# Angular content of an off-centre Gaussian and grid pruning

## Definitions

An atom-centred integration grid consists of concentric spherical shells, each carrying a set of directions. Pruning means letting the number of directions vary from shell to shell. The integrand considered here is one Gaussian centred on a neighbouring atom, with no further weight factor:

$$g(\mathbf r)=e^{-a|\mathbf r-\mathbf R|^2},\qquad a>0 .$$

The origin is the nucleus that carries the grid, and the neighbour sits at $\mathbf R$. We write $r=|\mathbf r|$ and $R=|\mathbf R|>0$, call the angle between the two vectors $\theta$, and set $x=\cos\theta$. Lengths are in bohr and $a$ is in bohr$^{-2}$.

The average of a function $f$ over all directions on a shell is $\langle f\rangle$. An **angular rule** replaces this average by a sum $Q[f]=\sum_k w_k f_k$ over chosen directions, with positive weights $w_k$ that add up to 1. The rule has **degree** $L$ if it reproduces the average of every spherical harmonic with $l\le L$.

The Legendre polynomials are normalised to $P_l(1)=1$, and $(2l+1)!!=1\cdot3\cdots(2l+1)$. The tolerance is $\varepsilon$, with $0<\varepsilon<1$, and $\Lambda=\ln(1/\varepsilon)$.

## Problem 1. Separate radius and angle

Expand $g$ in Legendre polynomials on a shell of radius $r>0$. Show that all coefficients are positive, and find the shell average.

**Solution.** The law of cosines gives $|\mathbf r-\mathbf R|^2=r^2+R^2-2rRx$, so

$$g=e^{-a(r^2+R^2)}e^{zx}=G(r)\,e^{-z(1-x)},\qquad z=2arR,\qquad G(r)=e^{-a(r-R)^2}. \tag{1}$$

The envelope $G(r)$ is the largest value of $g$ on the shell, reached in the direction of the neighbour, $x=1$. The angular shape depends on $a$, $r$ and $R$ through the single number $z$.

The function $e^{zx}$ is analytic for all $x$, so its Legendre series converges uniformly on $-1\le x\le1$. By the orthogonality relation $\int_{-1}^1P_lP_{l'}\,dx=2\delta_{ll'}/(2l+1)$, the coefficient of $P_l$ is $(2l+1)\,i_l(z)$, where

$$i_l(z)=\frac12\int_{-1}^{1}e^{zx}P_l(x)\,dx=\sqrt{\frac{\pi}{2z}}\;I_{l+1/2}(z). \tag{2}$$

This is the modified spherical Bessel function of the first kind, and $I_\nu$ is the ordinary modified Bessel function. The expansion is therefore

$$e^{-a|\mathbf r-\mathbf R|^2}=e^{-a(r^2+R^2)}\sum_{l=0}^{\infty}(2l+1)\,i_l(z)\,P_l(\cos\theta). \tag{3}$$

To find the sign of the coefficients, insert Rodrigues' formula, $P_l=\frac{1}{2^l\,l!}\frac{d^l}{dx^l}(x^2-1)^l$, into (2) and integrate by parts $l$ times. The boundary terms vanish, and each step brings down one factor $z$:

$$i_l(z)=\frac{z^l}{2^{l+1}\,l!}\int_{-1}^{1}e^{zx}(1-x^2)^l\,dx . \tag{4}$$

The integrand is positive inside the interval, so $i_l(z)>0$ for $z>0$.

Averaging (3) over directions leaves the term $l=0$. With $i_0=\sinh z/z$,

$$\langle g\rangle=G(r)\,e^{-z}\,\frac{\sinh z}{z}=G(r)\,\frac{1-e^{-2z}}{2z}.$$

## Problem 2. Turn the expansion into an error bound

(a) Let $g_L$ be the series (3) cut off after $l=L$. Find the largest value of $|g-g_L|$ on the shell in closed form. (b) Bound the error of any angular rule of degree $L$. (c) Construct a rule of odd degree $L$ and count its points.

**Solution.** (a) Every omitted coefficient is positive, and $|P_l(x)|\le1$ with equality at $x=1$. The remainder is therefore largest at $x=1$, where it equals $G(r)\,T_L(z)$ with

$$T_L(z)=e^{-z}\sum_{l=L+1}^{\infty}(2l+1)\,i_l(z).$$

The complete sum from $l=0$ equals $e^z$. Hence $0<T_L<1$, and $T_L$ decreases as $L$ increases.

To sum the tail, put the identity $(2l+1)P_l=P'_{l+1}-P'_{l-1}$, valid for $l\ge1$, into (2) and integrate by parts. The difference $P_{l+1}-P_{l-1}$ vanishes at both ends of the interval, which leaves

$$(2l+1)\,i_l=z\,(i_{l-1}-i_{l+1}).$$

In the sum over $l>L$ all terms cancel in pairs except $i_L$ and $i_{L+1}$, and the terms at large $l$ tend to zero because the series converges. Thus

$$T_L(z)=z\,e^{-z}\,\bigl[i_L(z)+i_{L+1}(z)\bigr]. \tag{5}$$

(b) By the addition theorem, $P_l(\cos\theta)$ is a combination of spherical harmonics of the same $l$, whatever the orientation of the grid. A rule of degree $L$ therefore gives $Q[g_L]=\langle g_L\rangle=\langle g\rangle$, and its error is $Q[g-g_L]$. Because the weights are positive and add up to 1, this cannot exceed the largest remainder in magnitude:

$$\bigl|Q[g]-\langle g\rangle\bigr|\le G(r)\,T_L(z). \tag{6}$$

We call $T_L(z)\le\varepsilon$ the **shell criterion**. It keeps the error below the fraction $\varepsilon$ of the largest value on that shell, for every orientation. The smallest $L$ that meets it is the **needed degree** $L_*$.

(c) Choose any polar axis. Take $L+1$ equally spaced azimuths and $(L+1)/2$ Gauss–Legendre nodes in the cosine of the polar angle. The azimuthal sum gives zero for every harmonic with azimuthal index $0<|m|\le L$, which is its true average. The harmonics with $m=0$ and $l\le L$ are polynomials of degree at most $L$ in the cosine, and the Gauss–Legendre nodes integrate these without error. This **product rule** has positive weights, degree $L$ and $(L+1)^2/2$ points.

## Problem 3. Shells near the nucleus

(a) Find $i_l$ for small $z$. (b) Derive a power-law bound on $T_L$ and a radius inside which degree $L$ is sufficient. (c) Compare the bound with the error of the product rule of degree 3 whose polar axis points at the neighbour.

**Solution.** (a) Expand $e^{zx}=1+zx+\dots$ in (4). The term linear in $x$ is odd and integrates to zero. The constant term needs the beta integral

$$\int_{-1}^1(1-x^2)^l\,dx=\frac{2^{l+1}\,l!}{(2l+1)!!},$$

and gives

$$i_l(z)=\frac{z^l}{(2l+1)!!}\,\bigl[1+O(z^2)\bigr]. \tag{7}$$

For small $z$, going from $l$ to $l+1$ multiplies $i_l$ by $z/(2l+3)$.

(b) Write (4) for $l=L+1$ and integrate by parts once, differentiating the factor $(1-x^2)^{L+1}$. The result is the expression (4) for $i_L$ with an extra factor $x$ under the integral. Adding the two functions as in (5) gives

$$T_L(z)=\frac{z^{L+1}}{2^{L+1}\,L!}\int_{-1}^{1}(1+x)(1-x^2)^L\,e^{-z(1-x)}\,dx . \tag{8}$$

The exponential is at most 1 and the other factors are not negative. Replace the exponential by 1, drop the odd part and use the beta integral again:

$$T_L(z)\le\frac{z^{L+1}}{(2L+1)!!}. \tag{9}$$

This holds for all $z>0$. The ratio of the two sides tends to 1 as $z\to0$, because the exponential then tends to 1. Degree $L$ consequently meets the shell criterion for all radii up to

$$\tilde r_L=\frac{\bigl[(2L+1)!!\;\varepsilon\bigr]^{1/(L+1)}}{2aR}. \tag{10}$$

Every degree, however low, is thus sufficient inside some sphere around the nucleus.

(c) The two Gauss–Legendre nodes are $x=\pm1/\sqrt3$, with equal weights, so $Q[g]=G\,e^{-z}\cosh(z/\sqrt3)$. Subtracting from the shell average,

$$\langle g\rangle-Q[g]=G\,e^{-z}\left[\frac{\sinh z}{z}-\cosh\frac{z}{\sqrt3}\right]=G\left[\frac{z^4}{270}+O(z^5)\right].$$

Equations (6) and (9) give the bound $Gz^4/105$. The actual error has the same power of $z$, and for $z\to0$ it is $7/18$ of the bound.

## Problem 4. Shells in the bonding region

(a) Find $i_l/i_0$ and $T_L$ for large $z$, with the condition under which the forms hold. (b) Deduce how the needed degree grows. (c) Find an explicit degree that is sufficient at every $z$.

**Solution.** (a) Substitute $u=z(1-x)$ in (4) and (8). Both become cases of one integral,

$$K_{l,m}(z)=\int_0^{2z}\frac{u^l e^{-u}}{l!}\left(1-\frac{u}{2z}\right)^m du,\qquad 2z\,e^{-z}\,i_l=K_{l,l},\qquad T_L=K_{L,L+1}. \tag{11}$$

Here $m$ is a non-negative integer exponent. For an upper bound, use $1-y\le e^{-y}$ with $y=u/2z$ and extend the integral to infinity, where it becomes a gamma integral.

For a lower bound, note that $u^le^{-u}/l!$ is a probability density on $u\ge0$ with mean $l+1$. The function that equals $(1-u/2z)^m$ below $u=2z$ and zero above is convex for $m\ge1$. By Jensen's inequality its mean is at least its value at the mean of $u$. Together,

$$\left(1-\frac{l+1}{2z}\right)^{m}\le K_{l,m}(z)\le\left(1+\frac{m}{2z}\right)^{-(l+1)}. \tag{12}$$

The lower bound requires $m\ge1$ and $l+1<2z$. The upper bound holds for all $z>0$.

For $m=l$ or $m=l+1$, the logarithms of both bounds equal $-m(l+1)/2z$ up to terms of order $(l+1)^3/z^2$. In addition, $K_{0,0}=1-e^{-2z}$ tends to 1. Therefore

$$\frac{i_l(z)}{i_0(z)}\simeq\exp\left[-\frac{l(l+1)}{2z}\right],\qquad T_L(z)\simeq\exp\left[-\frac{(L+1)^2}{2z}\right]. \tag{13}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 when $z\to\infty$ with $(l+1)^3/z^2\to0$, and likewise for $L$.

(b) Setting the second form in (13) equal to $\varepsilon$ gives $(L+1)^2=2z\Lambda$. With $z=2arR$ this is the **square-root law**

$$L_*+1\simeq\sqrt{4arR\,\ln(1/\varepsilon)}. \tag{14}$$

At fixed $\varepsilon$ this degree grows as $z^{1/2}$, so $(L_*+1)^3/z^2$ falls as $z^{-1/2}$. The condition of (13) is then met, and (14) is the large-$z$ limit of the needed degree.

In this limit, quadrupling the exponent or the shell radius doubles $L_*+1$. The product rule needs about $z\Lambda$ points per shell, a number proportional to the radius and to the number of decimal digits demanded.

(c) Put $n=L+1$. The upper bound in (12), combined with $\ln(1+y)\ge2y/(2+y)$ for $y\ge0$, gives

$$\ln T_L\le-n\ln\left(1+\frac{n}{2z}\right)\le-\frac{2n^2}{4z+n}.$$

The shell criterion is met if the last expression is at most $-\Lambda$, that is, if $2n^2-\Lambda n-4z\Lambda\ge0$. This holds when $n$ is at least the positive root of the quadratic. A sufficient degree for every $z>0$ is therefore

$$L_{\mathrm s}=\left\lfloor\frac{\Lambda}{4}+\sqrt{2z\Lambda+\frac{\Lambda^2}{16}}\right\rfloor , \tag{15}$$

where the brackets denote rounding down. At fixed $\varepsilon$ and $z\to\infty$, its ratio to the square-root law tends to 1.

## Problem 5. From single shells to a pruned grid

(a) Show that each degree has one switching radius, beyond which it fails the shell criterion. (b) Use the envelope to limit the degree on distant shells. (c) Bound the resulting error in the number of electrons.

**Solution.** (a) In (11), both the integrand and the upper limit of $K_{L,L+1}$ grow with $z$, so $T_L(z)$ increases strictly. It starts from 0 by (9) and tends to 1 by (12). There is thus one root $z_L$, and one switching radius, defined by

$$T_L(z_L)=\varepsilon,\qquad r_L=\frac{z_L}{2aR}. \tag{16}$$

Degree $L$ meets the shell criterion for $r\le r_L$ and fails it beyond. Since $T_L$ decreases with $L$, the radii $r_L$ increase with $L$ and divide space into nested zones.

The roots $z_L$ are fixed by $L$ and $\varepsilon$. One table of roots therefore serves all exponents and distances, and doubling the product $aR$ halves every switching radius.

(b) The shell criterion measures the error against $G(r)$, which decays beyond the neighbour. Measuring it against the peak value of the whole Gaussian, $g(\mathbf R)=1$, gives the **peak criterion**

$$G(r)\,T_L(2arR)\le\varepsilon . \tag{17}$$

Because $G\le1$, a shell that meets the shell criterion also meets (17). Because $T_L<1$, every degree meets (17) once $G\le\varepsilon$, which is the case beyond

$$r_{\mathrm{out}}=R+\sqrt{\Lambda/a}.$$

Inside $r_{\mathrm{out}}$ the variable $z$ is bounded, so one finite degree meets the peak criterion on all shells.

(c) The density $\rho=q\,(a/\pi)^{3/2}g$ holds $q$ electrons. Let the grid use degree $L(r)$ at radius $r$ and end at $r_{\max}$. Take the radial integration to be free of error, so that the angular error is isolated. Integrating (6) over the shells bounds the error $\delta N$ in the number of electrons inside $r_{\max}$:

$$|\delta N|\le4\pi q\left(\frac a\pi\right)^{3/2}\int_0^{r_{\max}}r^2\,G(r)\,T_{L(r)}(2arR)\,dr . \tag{18}$$

## Problem 6. Needed degrees in N₂

Take a molecule of the process gas N₂ at the given internuclear distance $R$ = 2.07 bohr, with the grid on one nucleus. Model the valence density of the other atom by one Gaussian with an assumed exponent $a$ = 1 bohr$^{-2}$ and an assumed content of $q$ = 5 electrons. All numbers that follow belong to this model.

For $\varepsilon$ = 1 × 10⁻⁶, find the needed degree on shells from near the nucleus to beyond the neighbour. Compare it with the square-root law and with the sufficient degree.

**Solution.** Here $\Lambda$ = 13.82, and $z$ grows with the radius at the rate $2aR$ = 4.14 bohr$^{-1}$. For each shell, $L_*$ is the first degree at which (5) does not exceed $\varepsilon$.

| $r$ (bohr) | $z$ | Needed degree $L_*$ | $\sqrt{2z\Lambda}-1$, from (14) | $L_{\mathrm s}$, from (15) |
|---|---|---|---|---|
| 0.01 | 0.0414 | 3 | 0.1 | 7 |
| 0.1 | 0.414 | 5 | 2.4 | 8 |
| 0.5 | 2.07 | 9 | 6.6 | 11 |
| 1.035 (bond midpoint) | 4.28 | 12 | 9.9 | 14 |
| 2.07 (neighbour) | 8.57 | 16 | 14.4 | 19 |
| 4 | 16.6 | 22 | 20.4 | 25 |

On the innermost shell, degree 2 fails with $T_2$ = 4.57 × 10⁻⁶, and degree 3 passes with $T_3$ = 2.70 × 10⁻⁸. The power-law bound (9) gives 2.80 × 10⁻⁸ for the latter, so it establishes that degree 3 is sufficient without evaluating a Bessel function.

In the bonding region, $L_*+1$ exceeds the square-root law by a factor of 1.19 at the bond midpoint and 1.10 on the shell through the neighbour. On that shell the quantity $(L_*+1)^3/z^2$, which the limit (13) takes to zero, is 67. The law therefore carries no guarantee there: rounding its estimate up to degree 15 gives $T_L$ = 3.1 × 10⁻⁶, which is above the tolerance.

In every row the square-root estimate lies below the needed degree and $L_{\mathrm s}$ lies above it. The zones of the grid are accordingly set with the closed form (5).

## Problem 7. A pruned grid for N₂

Keep the model of Problem 6. Use $M$ = 60 shells at the radii $r_j=r_{\max}(j/M)^2$, with $j=1,\dots,M$ and $r_{\max}$ = 6 bohr.

Assign product rules of degree 3, 7, 11 and 15 to the inner zones by the shell criterion. Give the remaining shells the lowest odd degree that meets the peak criterion throughout the outer zone. Compare the point count and the error bound with those of an unpruned grid of that degree.

**Solution.** The grid extends past $r_{\mathrm{out}}$ = 5.79 bohr, so it covers all radii at which (17) restricts the degree. Solving (16) numerically gives the four switching radii. The number of shells inside $r_L$ is $\lfloor M\sqrt{r_L/r_{\max}}\rfloor$, and differences of these numbers give the shells in each zone.

For the outer zone, a numerical search locates the maximum of $G\,T_{19}$ at $r$ = 3.53 bohr. Its value is 5.1 × 10⁻⁷, below the tolerance. At the same radius $G\,T_{17}$ is 4.5 × 10⁻⁶, above the tolerance. The outer zone therefore takes degree 19.

| Degree $L$ | Zone ends at (bohr) | $\tilde r_L$ from (10) (bohr) | Shells | Points per shell |
|---|---|---|---|---|
| 3 | 0.0250 | 0.0245 | 3 | 8 |
| 7 | 0.304 | 0.264 | 10 | 32 |
| 11 | 0.920 | 0.694 | 10 | 72 |
| 15 | 1.85 | 1.23 | 10 | 128 |
| 19 | 6 | not used | 27 | 200 |

Each radius $\tilde r_L$ lies inside the corresponding switching radius, as the bound (9) requires.

Multiplying shells by points and adding gives 7744 points for the pruned grid. The unpruned grid of degree 19 has 12000. Pruning thus removes 35 % of all points, and 64 % of the points inside $r_{15}$.

Evaluating (18) zone by zone bounds the angular error of the pruned grid by 1.08 × 10⁻⁴ electrons. For the unpruned grid the bound is 1.03 × 10⁻⁴ electrons, so pruning raises it by 4.7 %.

For the model valence density of the neighbour in N₂, the needed degree rises from 3 at 0.01 bohr to 12 at the bond midpoint and 16 at the neighbour's distance. The five-zone grid above, held at degree 19 beyond 1.85 bohr, meets the peak criterion on every shell with 65 % of the points of the unpruned grid.

The needed degree $L_*$ climbs in steps between the square-root law (14) below it and the sufficient degree (15) above it, as the plot against the shell radius shows for $a$ = 1 bohr$^{-2}$, $R$ = 2.07 bohr and $\varepsilon$ = 1 × 10⁻⁶. The degree of the five-zone grid stays at or above $L_*$ out to well beyond the neighbour. It falls below $L_*$ only on the distant shells, where the envelope $G(r)$ is small enough for degree 19 to meet the peak criterion.

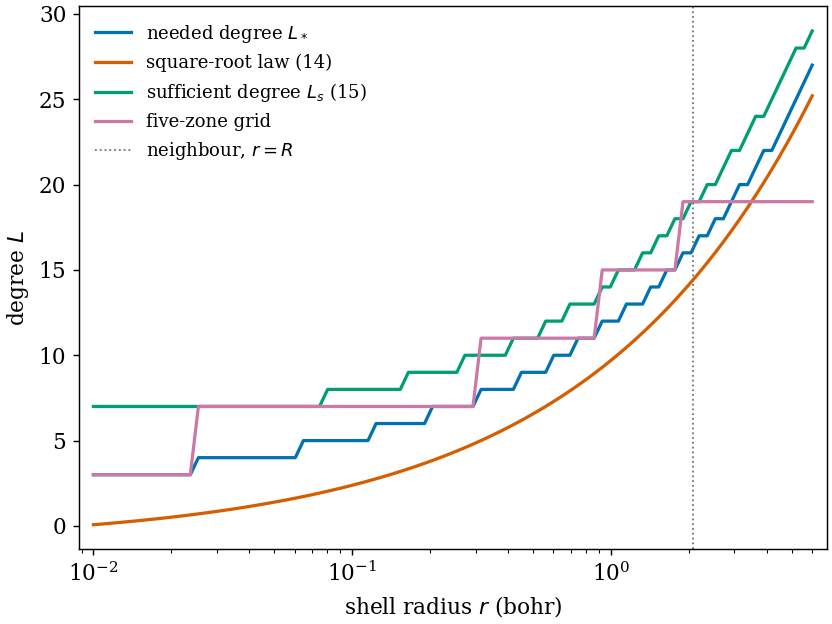

